# Field-independent quartet levels of a $d^5$ ion in a cubic field

## Premises and conventions

I want the quartet energies of a half-filled $d$ shell above its sextet, and in particular those levels that do not move with the crystal field. I use these premises.

1. Five electrons occupy five $d$ orbitals with one common radial function. There is no spin-orbit coupling.
2. The Hamiltonian is $H=H_{ee}+\alpha\,\mathbf L^2+V$. Here $H_{ee}$ is the Coulomb repulsion, $\alpha\mathbf L^2$ is the Trees correction with $\mathbf L$ in units of $\hbar$, and $V$ is a spin-independent one-electron field of cubic symmetry ($O_h$ or $T_d$).
3. The orbital energies in the field are $+6Dq$ for $e$ and $-4Dq$ for $t_2$. With this convention $Dq>0$ describes an octahedron and $Dq<0$ a tetrahedron. The trace is $2\cdot 6Dq-3\cdot 4Dq=0$.
4. The Slater integrals $F^k$ include the Coulomb constant. The Racah parameters are defined by
$$F^0=A+\tfrac75C,\qquad F^2=49B+7C,\qquad F^4=\tfrac{63}{5}C .$$

## Step 1: one hole and one electron

Let $|\Phi\rangle$ be the determinant with all five orbitals occupied by spin-up electrons. I take real orbitals $p,q,\dots$ and form the states with $M_S=\tfrac32$:
$$|pq\rangle=a^\dagger_{q\downarrow}a_{p\uparrow}|\Phi\rangle .$$
There are $5\times5=25$ of them: a hole in $p$ and a spin-down electron in $q$. Every quartet and every sextet has a component with $M_S=\tfrac32$, and $H$ does not depend on spin, so this space holds all the energies I need.

For a one-electron operator $T=\sum t_{rs}a^\dagger_{r\sigma}a_{s\sigma}$ I use
$$[T,a_{p\uparrow}]=-\sum_s t_{ps}a_{s\uparrow},\qquad [T,a^\dagger_{q\downarrow}]=\sum_r t_{rq}a^\dagger_{r\downarrow},\qquad T|\Phi\rangle=(\mathrm{tr}\,t)|\Phi\rangle .$$
For a traceless $t$ this gives
$$T|pq\rangle=-\sum_s t_{ps}|sq\rangle+\sum_r t_{rq}|pr\rangle .$$

Two cases matter.

- **Angular momentum.** In real orbitals the Hermitian matrix of $\mathbf l$ is imaginary, hence antisymmetric, and $-t_{ps}=t_{sp}$. So $\mathbf L=\mathbf l(1)+\mathbf l(2)$, where 1 labels the hole and 2 the electron. The hole rotates like an electron.
- **Crystal field.** The matrix $v$ is real and symmetric, so $-t_{ps}=-v_{sp}$ and
$$V=-v(1)+v(2).$$

The 25 states are therefore the product of two $l=2$ spaces, and each of $L=0,1,2,3,4$ occurs once.

The state $\sum_p|pp\rangle=S_-|\Phi\rangle$ is a sextet. It is invariant under rotations, so it is the $L=0$ state. There is one determinant with $M_S=\tfrac52$, hence one sextet state here. The remaining 24 states have $S=\tfrac32$. The terms are $^6S$, $^4P$, $^4D$, $^4F$ and $^4G$.

## Step 2: the repulsion in this space

I write $(ab|cd)$ for the Coulomb integral between the densities $ab$ and $cd$, and split $H_{ee}$ by spin.

- *Up with up.* The five states $a_{p\uparrow}|\Phi\rangle$ form a single $L=2$ set, and the repulsion is rotationally invariant. By Schur's lemma this part is a constant.
- *Down with down.* There is one such electron, so this part is zero.
- *Up with down.* This part is $\sum(ab|cd)\,a^\dagger_{a\uparrow}a_{b\uparrow}a^\dagger_{c\downarrow}a_{d\downarrow}$. I put $a^\dagger_{a\uparrow}a_{b\uparrow}=\delta_{ab}-a_{b\uparrow}a^\dagger_{a\uparrow}$. The $\delta_{ab}$ term contains the spherical density $\sum_a a^2$, so it is again a constant by Schur's lemma. In the other term $a^\dagger_{a\uparrow}a_{p\uparrow}|\Phi\rangle=\delta_{ap}|\Phi\rangle$.

With a common constant $K$ the result is
$$\langle p'q'|H_{ee}|pq\rangle=K\,\delta_{pp'}\delta_{qq'}-(p'p|q'q).$$

The last integral is the matrix element of the Coulomb operator $W$ between two distinguishable $d$ particles. $W$ commutes with $\mathbf L$, and each $L$ occurs once, so $W$ has one eigenvalue $w(L)$ for each $L$. Thus
$$E_{ee}(L)=K-w(L),\qquad E_{ee}(L)-E_{ee}(0)=w(0)-w(L).$$

## Step 3: the eigenvalues $w(L)$

Now I work in the product space with complex orbitals $|m_1m_2\rangle$. Since the particles are distinguishable, a diagonal element of $W$ has no exchange part. The multipole expansion gives
$$J(m_1,m_2)=\sum_{k=0,2,4}F^k a_k(m_1)a_k(m_2),\qquad a_k(m)=\int_{-1}^{1}P_k(x)\rho_m(x)\,dx,$$
with $x=\cos\theta$. Odd $k$ drop out by parity, and $k>4$ by the triangle rule. The normalised densities are
$$\rho_{\pm2}=\tfrac{15}{16}(1-x^2)^2,\quad \rho_{\pm1}=\tfrac{15}{4}x^2(1-x^2),\quad \rho_0=\tfrac58(3x^2-1)^2 .$$
Their moments, in the order $|m|=2,1,0$, are
$$\langle x^2\rangle=\tfrac17,\ \tfrac37,\ \tfrac{11}{21};\qquad \langle x^4\rangle=\tfrac1{21},\ \tfrac5{21},\ \tfrac37 .$$
I insert them in $P_2=(3x^2-1)/2$ and $P_4=(35x^4-30x^2+3)/8$:
$$a_2=\tfrac17(-2,\,1,\,2),\qquad a_4=\tfrac1{21}(1,\,-4,\,6),\qquad a_0=1 .$$

The trace of $W$ over the states with $m_1+m_2=M\ge0$ equals $\sum_{L\ge M}w(L)$. Let $s_k(M)=\sum_{m_1+m_2=M}a_k(m_1)a_k(m_2)$. The coefficient of $F^k$ in $w(L)$ is then $s_k(L)-s_k(L+1)$, with $s_k(5)=0$. For $M=4,3,2,1,0$ I find
$$7^2s_2=4,\,-4,\,-7,\,0,\,14;\qquad 21^2s_4=1,\,-8,\,28,\,-56,\,70 .$$
The coefficient of $F^0$ is 1 for every $L$, because the number of product states grows by one at each step down in $M$.

| $L$ | coefficient of $F^2$ | coefficient of $F^4$ | $w(L)$ |
|---|---|---|---|
| 0 | $2/7$ | $2/7$ | $A+14B+7C$ |
| 1 | $1/7$ | $-4/21$ | $A+7B$ |
| 2 | $-3/49$ | $4/49$ | $A-3B+2C$ |
| 3 | $-8/49$ | $-1/49$ | $A-8B$ |
| 4 | $4/49$ | $1/441$ | $A+4B+2C$ |

The last column follows from premise 4. For $L=4$, for instance, the terms in $C$ are $\tfrac75+\tfrac47+\tfrac1{35}=2$, and the term in $B$ is $\tfrac4{49}\cdot49=4$.

I subtract from $w(0)$ and add $\alpha L(L+1)$, which vanishes for $^6S$. Without the field, the energies above $^6S$ are
$$\begin{aligned}
{}^4G:&\quad 10B+5C+20\alpha\\
{}^4D:&\quad 17B+5C+6\alpha\\
{}^4P:&\quad 7B+7C+2\alpha\\
{}^4F:&\quad 22B+7C+12\alpha
\end{aligned}$$

## Step 4: the conjugation class

Let $\tau$ exchange the orbitals of hole and electron, $\tau|pq\rangle=|qp\rangle$. In the product of two equal $l=2$ spaces the state with $L=4$, $M=4$ is symmetric, and the symmetry alternates with $L$:
$$\tau=(-1)^L .$$
So $^6S$, $^4D$, $^4G$ are even, and $^4P$, $^4F$ are odd. This sign is what I call the conjugation class.

The repulsion and $\mathbf L^2$ are unchanged by $\tau$. The field changes sign:
$$\tau V\tau=-v(2)+v(1)=-V .$$
If $\psi$ and $\psi'$ belong to the same class, then $\langle\psi'|V|\psi\rangle=\langle\psi'|\tau V\tau|\psi\rangle=-\langle\psi'|V|\psi\rangle$, and the element is zero. Hence $V$ can connect $^4G$ and $^4D$ with $^4P$ and $^4F$, and has no elements inside either group, diagonal ones included. The sextet has no quartet partner because $V$ conserves spin, and its own diagonal element vanishes by class. It becomes $^6A_1$ and keeps its energy.

The same relation gives
$$\tau H(Dq)\tau=H(-Dq).$$
Since $\tau$ is unitary, $H(Dq)$ and $H(-Dq)$ have equal eigenvalues in this space. The sextet and quartet spectrum is even in $Dq$.

## Step 5: cubic symmetry

I now count cubic representations class by class. The orbitals span $e+t_2$, and
$$e\otimes e=[A_1+E]+\{A_2\},\qquad t_2\otimes t_2=[A_1+E+T_2]+\{T_1\},\qquad e\otimes t_2=T_1+T_2,$$
with symmetric parts in square brackets and antisymmetric parts in braces. The mixed products $e\,t_2$ and $t_2\,e$ combine to one symmetric and one antisymmetric copy of $T_1+T_2$. Therefore
$$\text{even: }2A_1+2E+T_1+2T_2,\qquad \text{odd: }A_2+2T_1+T_2 .$$
From the even set I remove $S=A_1$ and $D=E+T_2$, which leaves $G=A_1+E+T_1+T_2$. From the odd set I remove $P=T_1$, which leaves $F=A_2+T_1+T_2$.

$V$ conserves the cubic representation and reverses the class. The odd class contains neither $A_1$ nor $E$, so $V$ annihilates every $A_1$ and $E$ state. The even class contains no $A_2$, so $V$ annihilates the $A_2$ state as well.

A second argument confirms this. The product $e\otimes t_2$ contains none of $A_1$, $A_2$, $E$, so these states lie wholly in $e\otimes e$ and $t_2\otimes t_2$. There hole and electron have the same orbital energy, and $-v(1)+v(2)=0$.

The two $E$ levels come from $^4G$ and $^4D$. The repulsion and the Trees term are diagonal in $L$ and do not mix them. So for any $Dq$, measured from $^6A_1$,
$$\boxed{\begin{aligned}
E({}^4A_1)=E({}^4E(G))&=10B+5C+20\alpha\\
E({}^4E(D))&=17B+5C+6\alpha
\end{aligned}}$$
and also $E({}^4A_2(F))=22B+7C+12\alpha$.

Let $E_1$ be the common energy of $^4A_1$ and $^4E(G)$, and $E_2$ that of $^4E(D)$. Then $E_2-E_1=7B-14\alpha$, or
$$7B=(E_2-E_1)+14\alpha .$$
The expression for $E_1$ then gives
$$C=\frac{E_1-10B-20\alpha}{5}=\frac{E_1}{5}-\frac{2(E_2-E_1)}{7}-8\alpha .$$
Two level positions fix $B$ and $C$ once $\alpha$ is chosen, and $Dq$ does not enter. Setting $\alpha=0$ at fixed $E_1,E_2$ lowers $B$ by $2\alpha$ and raises $C$ by $8\alpha$.

## Step 6: the $^4T_1$ levels, which do move

For contrast I work out one representation that occurs in both classes. The orbitals $m=0$ and $(|2\rangle+|{-2}\rangle)/\sqrt2$ belong to $e$. The other combination of $m=\pm2$ belongs to $t_2$. Hence $\langle2|v|{-2}\rangle=\tfrac12(6+4)Dq=5Dq$, and the diagonal elements at $m=2$ and $m=-2$ are equal.

One component of each $T_1$ set is
$$\begin{aligned}
|G\rangle&=\tfrac1{\sqrt2}\big(|2,2\rangle-|{-2},{-2}\rangle\big)\\
|F\rangle&=\tfrac1{\sqrt{10}}\big(|2,{-2}\rangle+2|1,{-1}\rangle-2|{-1},1\rangle-|{-2},2\rangle\big)\\
|P\rangle&=\tfrac1{\sqrt{10}}\big(2|2,{-2}\rangle-|1,{-1}\rangle+|{-1},1\rangle-2|{-2},2\rangle\big)
\end{aligned}$$
The last two are the eigenvectors of $\mathbf l(1)\cdot\mathbf l(2)=\tfrac12[L(L+1)-12]$ with eigenvalues $0$ and $-5$. Applying $-v(1)+v(2)$ to the first gives
$$V|G\rangle=5\sqrt2\,Dq\,\big(|2,{-2}\rangle-|{-2},2\rangle\big),$$
so that
$$\langle F|V|G\rangle=2\sqrt5\,Dq,\qquad \langle P|V|G\rangle=4\sqrt5\,Dq,\qquad \langle P|V|F\rangle=0 .$$
With $g,f,p$ for the field-free energies of $^4G,{}^4F,{}^4P$, the secular equation is
$$(\varepsilon-g)(\varepsilon-f)(\varepsilon-p)=20Dq^2(\varepsilon-p)+80Dq^2(\varepsilon-f).$$
It contains $Dq$ as a square, as Step 4 requires.

## Numerical illustration: a model of tetrahedral Mn$^{2+}$ in Zn$_2$SiO$_4$

I treat the Mn$^{2+}$ centre as a $d^5$ ion in a field of full $T_d$ symmetry. The two level positions are made-up readings, so the results belong to this model and not to the material:

- $E_1=$ 23600 cm$^{-1}$ for $^4A_1$ and $^4E(G)$,
- $E_2=$ 28200 cm$^{-1}$ for $^4E(D)$.

I take an assumed Trees parameter $\alpha=$ 65 cm$^{-1}$. The separation is $E_2-E_1=$ 4600 cm$^{-1}$, and $14\alpha=$ 910 cm$^{-1}$. Then
- $B=$ 787 cm$^{-1}$,
- $C=$ 2886 cm$^{-1}$.

With $\alpha=0$ the same readings would give $B=$ 657 cm$^{-1}$, lower by $2\alpha=$ 130 cm$^{-1}$. The third field-independent level, $^4A_2(F)$, lies at 38297 cm$^{-1}$.

For the levels that move I need a field strength, and I assume $|Dq|=$ 550 cm$^{-1}$ with the negative sign of the tetrahedron. The secular equation of Step 6 gives the three $^4T_1$ levels:

| level | $Dq=0$ (cm$^{-1}$) | assumed tetrahedral field (cm$^{-1}$) |
|---|---|---|
| lowest $^4T_1$ | 23600 | 19476 |
| middle $^4T_1$ | 25840 | 29508 |
| highest $^4T_1$ | 38297 | 38753 |
| $^4A_1$, $^4E(G)$ | 23600 | 23600 |
| $^4E(D)$ | 28200 | 28200 |

Reversing the sign of $Dq$ leaves every entry of the last column unchanged. The field lowers the first $^4T_1$ level, while the two readings that determine $B$ and $C$ stay where they are.

The middle $^4T_1$ level rises through the fixed $^4E(D)$ level as the field grows, while the lowest $^4T_1$ level falls away from the fixed $^4A_1$, $^4E(G)$ level. The plot shows these energies above $^6A_1$ against $|Dq|$, which suffices for both signs of the field, with $B=$ 787 cm$^{-1}$, $C=$ 2886 cm$^{-1}$ and $\alpha=$ 65 cm$^{-1}$ held fixed.

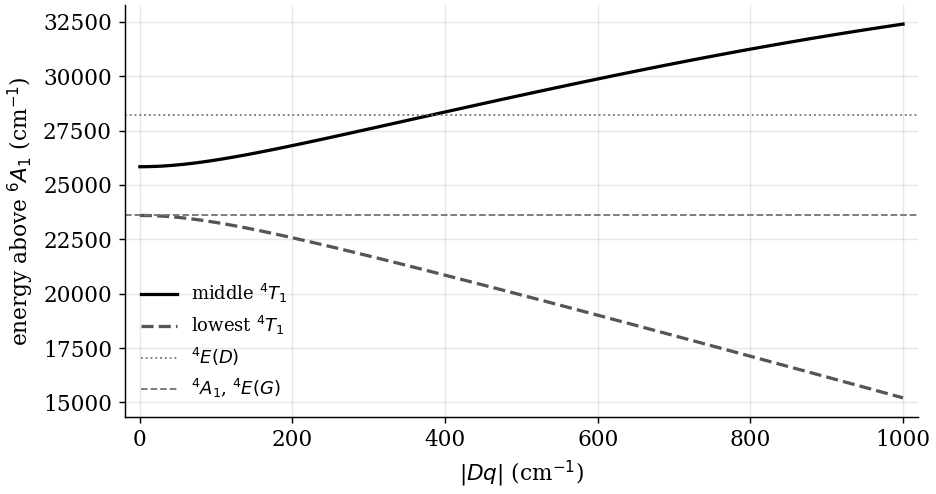

